## Problem

A quantum dot holding a biexciton emits two photons in succession, passing through a bright exciton whose two levels differ in energy by the fine-structure splitting. The exciton lifetime is $\tau$.

1. Find the polarisation state of the pair for a fixed exciton dwell time $t$. (4 marks)
2. Find the polarisation density matrix when emission times are not recorded. (5 marks)
3. Find the fidelity $F$ to $|\Phi^+\rangle=(|HH\rangle+|VV\rangle)/\sqrt2$ and the concurrence $C$. (6 marks)
4. Relate both to polarisation correlations. (3 marks)
5. Evaluate $F$ and $C$ for a model of a droplet-etched GaAs dot with a lifetime of 250 ps. (2 marks)

## Premises and conventions

**Levels.** The ground state $|0\rangle$ has energy zero, and the biexciton $|XX\rangle$ is a single level of energy $E_{XX}$. The bright excitons $|X_H\rangle$ and $|X_V\rangle$ have energies

$$E_H=E_X+\tfrac{S}{2},\qquad E_V=E_X-\tfrac{S}{2},\qquad S=E_H-E_V .$$

The sign of $S$ is free, and $|S|$ is the fine-structure splitting.

**Selection rules.** The decay $XX\to X_H\to 0$ emits two $H$ photons, and $XX\to X_V\to 0$ emits two $V$ photons. The product of the two transition amplitudes is the same for both paths, in magnitude and phase.

**Rates.** The biexciton decays at total rate $\Gamma$, half into each path. Each exciton decays by photon emission at rate $1/\tau$. The coupling to the radiation field is flat in frequency over the emission lines, so that decay is exponential and photons emitted at different times occupy orthogonal modes.

**Evolution.** Between the emissions there is no spin flip, dephasing or re-excitation, and $S$ is constant.

**Detection.** The first and second photons are told apart, and $|HV\rangle$ means first photon $H$, second photon $V$. Both polarisations are collected equally. In parts 2 to 4 the analysers respond to polarisation regardless of emission time and photon energy.

The fidelity is defined as $F=\langle\Phi^+|\rho|\Phi^+\rangle$, without a square root.

## Solution 1: the pair at fixed dwell time

The two paths have equal amplitudes, so the first emission leaves the photon and the dot in

$$\frac{1}{\sqrt2}\left(|H\rangle|X_H\rangle+|V\rangle|X_V\rangle\right).$$

During the dwell time $t$ each exciton component acquires the factor $e^{-iE_jt/\hbar}$, with $j=H,V$. The second emission transfers the exciton component to the polarisation of the second photon:

$$\frac{1}{\sqrt2}\left(e^{-iE_Ht/\hbar}|HH\rangle+e^{-iE_Vt/\hbar}|VV\rangle\right).$$

Taking out the common factor $e^{-iE_Ht/\hbar}$ leaves the relative phase $(E_H-E_V)t/\hbar=St/\hbar$. Hence

$$\boxed{|\psi(t)\rangle=\frac{1}{\sqrt2}\left(|HH\rangle+e^{iSt/\hbar}|VV\rangle\right)}$$

For a pure state $a|HH\rangle+b|HV\rangle+c|VH\rangle+d|VV\rangle$ the concurrence is $2|ad-bc|$. Here it equals $2\cdot\frac12=1$, so the pair is maximally entangled at every fixed $t$. The splitting rotates the phase of the state without reducing its entanglement.

## Solution 2: emission times not recorded

Let the first photon leave at time $t_1$ after preparation of the biexciton, and the second at $t_1+t$. The amplitude for path $j$ is a product of four factors:

- survival of the biexciton until $t_1$, which gives $e^{-\Gamma t_1/2-iE_{XX}t_1/\hbar}$;
- emission into path $j$, which gives $\sqrt{\Gamma/2}$;
- survival of the exciton for the time $t$, which gives $e^{-t/2\tau-iE_jt/\hbar}$;
- emission of the second photon, which gives $\sqrt{1/\tau}$.

Constant phases common to both paths have been dropped. Thus

$$A_j(t_1,t)=\sqrt{\frac{\Gamma}{2\tau}}\;e^{-\Gamma t_1/2-iE_{XX}t_1/\hbar}\;e^{-t/2\tau-iE_jt/\hbar}.$$

The complete two-photon state is

$$|\Psi\rangle=\sum_{j=H,V}\int_0^\infty\! dt_1\int_0^\infty\! dt\;A_j(t_1,t)\,|jj\rangle\otimes|t_1,t\rangle ,$$

where the time modes satisfy $\langle t_1',t'|t_1,t\rangle=\delta(t_1'-t_1)\,\delta(t'-t)$.

A measurement of polarisation alone is described by the trace over the time modes. Their orthogonality leaves equal times in the two amplitudes:

$$\rho_{jj,kk}=\int_0^\infty\! dt_1\int_0^\infty\! dt\;A_j(t_1,t)\,A_k^*(t_1,t).$$

The phase containing $E_{XX}$ cancels, and $\int_0^\infty\Gamma e^{-\Gamma t_1}dt_1=1$. What remains is

$$\rho_{jj,kk}=\frac12\int_0^\infty\frac{dt}{\tau}\,e^{-t/\tau}\,e^{-i(E_j-E_k)t/\hbar}.$$

This is the average of $|\psi(t)\rangle\langle\psi(t)|$ over the normalised dwell-time distribution $p(t)=e^{-t/\tau}/\tau$.

For $j=k$ the integral is 1, so both populations are $\frac12$. For the coherence, set $s=t/\tau$ and define

$$x=\frac{S\tau}{\hbar}.$$

Then

$$2\rho_{HH,VV}=\int_0^\infty e^{-(1+ix)s}\,ds
=\left[-\frac{e^{-(1+ix)s}}{1+ix}\right]_0^\infty=\frac{1}{1+ix}.$$

The upper limit contributes zero because $|e^{-(1+ix)s}|=e^{-s}\to0$. Write $\gamma=1/(1+ix)$. Multiplying numerator and denominator by $1-ix$ gives

$$\gamma=\frac{1}{1+x^2}-\frac{i\,x}{1+x^2},\qquad |\gamma|=\frac{1}{\sqrt{1+x^2}} .$$

In the basis order $HH,HV,VH,VV$ the density matrix is

$$\boxed{\rho=\frac12\begin{pmatrix}1&0&0&\gamma\\0&0&0&0\\0&0&0&0\\\gamma^*&0&0&1\end{pmatrix}}$$

## Solution 3: fidelity and concurrence

### Fidelity

The target has components $1/\sqrt2$ on $HH$ and $VV$. Therefore

$$F=\frac12\left(\rho_{HH,HH}+\rho_{VV,VV}+\rho_{HH,VV}+\rho_{VV,HH}\right)
=\frac12\left(1+\mathrm{Re}\,\gamma\right),$$

and substituting the real part of $\gamma$ gives

$$\boxed{F=\frac12\left(1+\frac{1}{1+(S\tau/\hbar)^2}\right)}$$

A second route confirms this. At fixed $t$ the fidelity is

$$|\langle\Phi^+|\psi(t)\rangle|^2=\left|\frac{1+e^{iSt/\hbar}}{2}\right|^2=\cos^2\frac{St}{2\hbar}=\frac12\left(1+\cos\frac{St}{\hbar}\right).$$

Its average over $p(t)$ contains $\int_0^\infty e^{-s}\cos(xs)\,ds=1/(1+x^2)$ and reproduces the boxed expression.

### Concurrence

Wootters' formula holds for any state of two qubits. It uses the spin-flipped matrix

$$\tilde\rho=(\sigma_y\otimes\sigma_y)\,\rho^*\,(\sigma_y\otimes\sigma_y),$$

with the complex conjugate taken in the $H,V$ basis. If $\lambda_1\ge\lambda_2\ge\lambda_3\ge\lambda_4$ are the square roots of the eigenvalues of $\rho\tilde\rho$, then

$$C=\max(0,\lambda_1-\lambda_2-\lambda_3-\lambda_4).$$

With $\sigma_y|H\rangle=i|V\rangle$ and $\sigma_y|V\rangle=-i|H\rangle$, the product $\sigma_y\otimes\sigma_y$ maps $|HH\rangle$ to $-|VV\rangle$ and $|VV\rangle$ to $-|HH\rangle$. The two minus signs cancel in $\tilde\rho$, so the spin flip exchanges the indices $HH$ and $VV$ of $\rho^*$. This exchange returns the coherence to its original value:

$$\tilde\rho_{HH,VV}=(\rho^*)_{VV,HH}=(\rho_{VV,HH})^*=\rho_{HH,VV}.$$

The populations are equal and are also unchanged. Hence $\tilde\rho=\rho$ and $\rho\tilde\rho=\rho^2$.

The nonzero block of $\rho$ has trace 1 and determinant $(1-|\gamma|^2)/4$, so its eigenvalues are $(1\pm|\gamma|)/2$. The other two eigenvalues of $\rho$ vanish. Since $|\gamma|\le1$, all eigenvalues are non-negative, and they are themselves the square roots required:

$$\lambda_1=\frac{1+|\gamma|}{2},\qquad\lambda_2=\frac{1-|\gamma|}{2},\qquad\lambda_3=\lambda_4=0 .$$

Their difference is $|\gamma|$, which gives

$$\boxed{C=\frac{1}{\sqrt{1+(S\tau/\hbar)^2}}}$$

### Why the two measures differ

Comparison of the boxed results gives $F=(1+C^2)/2$. The remaining phase of the coherence explains the square. Consider the rotated target

$$|\Phi_\theta\rangle=\frac{1}{\sqrt2}\left(|HH\rangle+e^{i\theta}|VV\rangle\right).$$

Its fidelity is $\frac12[1+\mathrm{Re}(\gamma e^{i\theta})]$. Since $\gamma=|\gamma|e^{-i\arctan x}$,

$$F_\theta=\frac12\left[1+\frac{\cos(\theta-\arctan x)}{\sqrt{1+x^2}}\right].$$

The maximum lies at $\theta=\arctan x$ and equals

$$F_{\max}=\frac{1+C}{2}.$$

At $\theta=0$ the cosine is $\cos(\arctan x)=1/\sqrt{1+x^2}$, which supplies the second factor of $C$ in $F$. The fidelity to $|\Phi^+\rangle$ thus counts both the shortened coherence and its rotation, whereas the concurrence counts the shortening.

### Limits

At $S=0$ both $F$ and $C$ equal 1. Both decrease as $|S|\tau/\hbar$ grows, because $1+x^2$ increases with $|x|$. For $|x|\to\infty$, $F\to\frac12$ and $C\to0$. At every finite $x$ the concurrence is positive, so the pair remains entangled under the stated premises. At $|S|=\hbar/\tau$ the values are $F=\frac34$ and $C=1/\sqrt2$.

Fidelity and concurrence are plotted against $|S|\tau/\hbar$, with the fidelity shown both for the fixed target $|\Phi^+\rangle$ and for the target of best phase, $\theta=\arctan x$. At every nonzero splitting $C$ lies below $F$, and $F$ lies below $F_{\max}$. Towards large splitting $F$ levels off near $\frac12$, while $C$ continues to fall towards zero.

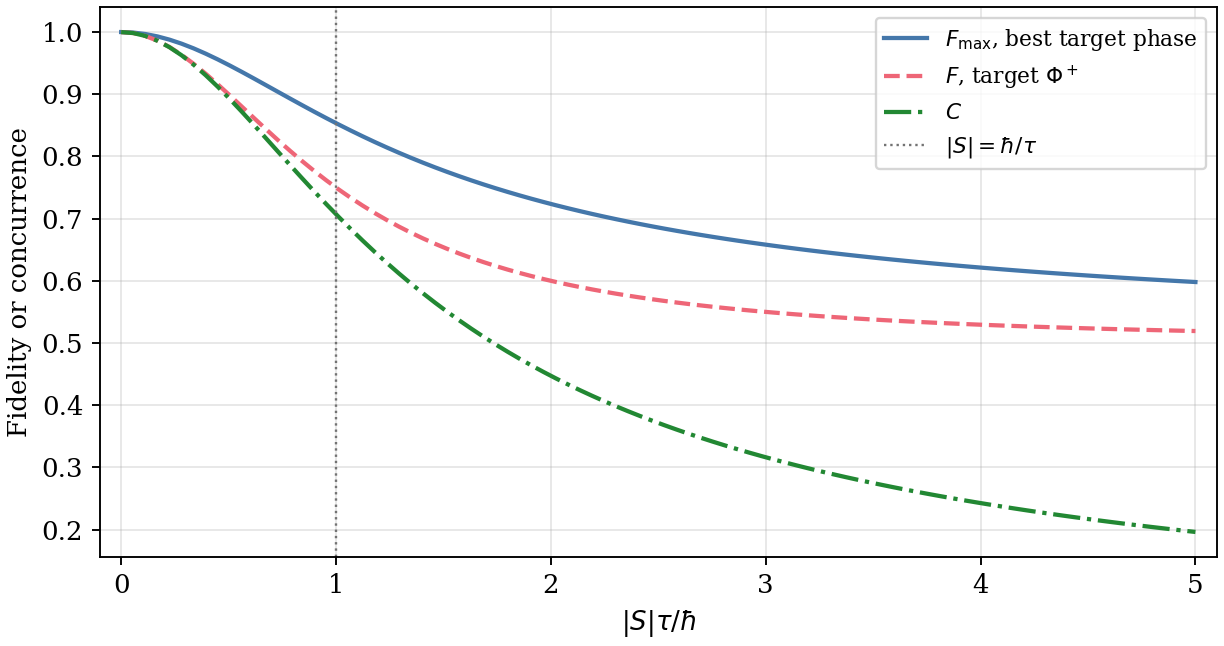

## Solution 4: polarisation correlations

Define the diagonal states $|D\rangle,|A\rangle=(|H\rangle\pm|V\rangle)/\sqrt2$ and the circular states $|R\rangle,|L\rangle=(|H\rangle\pm i|V\rangle)/\sqrt2$. Assign $+1$ to $H,D,R$ and $-1$ to $V,A,L$. The corresponding observables are $\sigma_z$, $\sigma_x$ and $\sigma_y$. For example,

$$|R\rangle\langle R|-|L\rangle\langle L|=-i|H\rangle\langle V|+i|V\rangle\langle H|=\sigma_y .$$

Let $E_{ab}=\mathrm{Tr}[\rho\,(\sigma_a\otimes\sigma_b)]$ be the mean product of the outcomes. Both populated states, $HH$ and $VV$, have product $+1$ in the linear basis, so $E_{zz}=1$. The operator $\sigma_x\otimes\sigma_x$ exchanges $HH$ and $VV$, whereas $\sigma_y\otimes\sigma_y$ exchanges them with a minus sign. Therefore

$$E_{xx}=\mathrm{Re}\,\gamma=\frac{1}{1+x^2},\qquad E_{yy}=-\frac{1}{1+x^2}.$$

The target projector has the expansion

$$|\Phi^+\rangle\langle\Phi^+|=\frac14\left(1+\sigma_x\otimes\sigma_x-\sigma_y\otimes\sigma_y+\sigma_z\otimes\sigma_z\right).$$

To verify it, note that on the $HH,VV$ block $1+\sigma_z\otimes\sigma_z$ is twice the identity, and $\sigma_x\otimes\sigma_x-\sigma_y\otimes\sigma_y$ is twice the exchange. On the $HV,VH$ block both combinations vanish. Taking the mean value gives

$$F=\frac{1+E_{xx}-E_{yy}+E_{zz}}{4},$$

which again yields the boxed fidelity.

The imaginary part of $\gamma$ appears when the first photon is analysed in the diagonal basis and the second in the circular basis. Since $\sigma_x\otimes\sigma_y$ maps $|HH\rangle$ to $i|VV\rangle$ and $|VV\rangle$ to $-i|HH\rangle$,

$$E_{xy}=\frac{i(\gamma-\gamma^*)}{2}=-\mathrm{Im}\,\gamma=\frac{x}{1+x^2}.$$

For the density matrix derived here, the concurrence follows from two correlations:

$$C=|\gamma|=\sqrt{E_{xx}^2+E_{xy}^2}.$$

## Solution 5: numerical illustration

For the model of a droplet-etched GaAs dot, the given exciton lifetime is $\tau=$ 250 ps. The splitting is an assumed model parameter, $S=$ 0.002 meV. The results below therefore belong to this model.

The energy scale set by the lifetime is $\hbar/\tau=$ 0.00263 meV. The assumed splitting is smaller than this scale, so the results must satisfy $F>\frac34$ and $C>1/\sqrt2$.

| Quantity | Formula | Value |
|---|---|---|
| Phase parameter | $x=S\tau/\hbar$ | 0.760 |
| Fidelity to $\Phi^+$ | $F=\frac12[1+1/(1+x^2)]$ | 0.817 |
| Concurrence | $C=1/\sqrt{1+x^2}$ | 0.796 |
| Best target phase | $\theta=\arctan x$ | 0.650 rad |
| Fidelity at that phase | $F_{\max}=(1+C)/2$ | 0.898 |

Both bounds are met. The final result for the model dot is **$F=$ 0.817 and $C=$ 0.796**.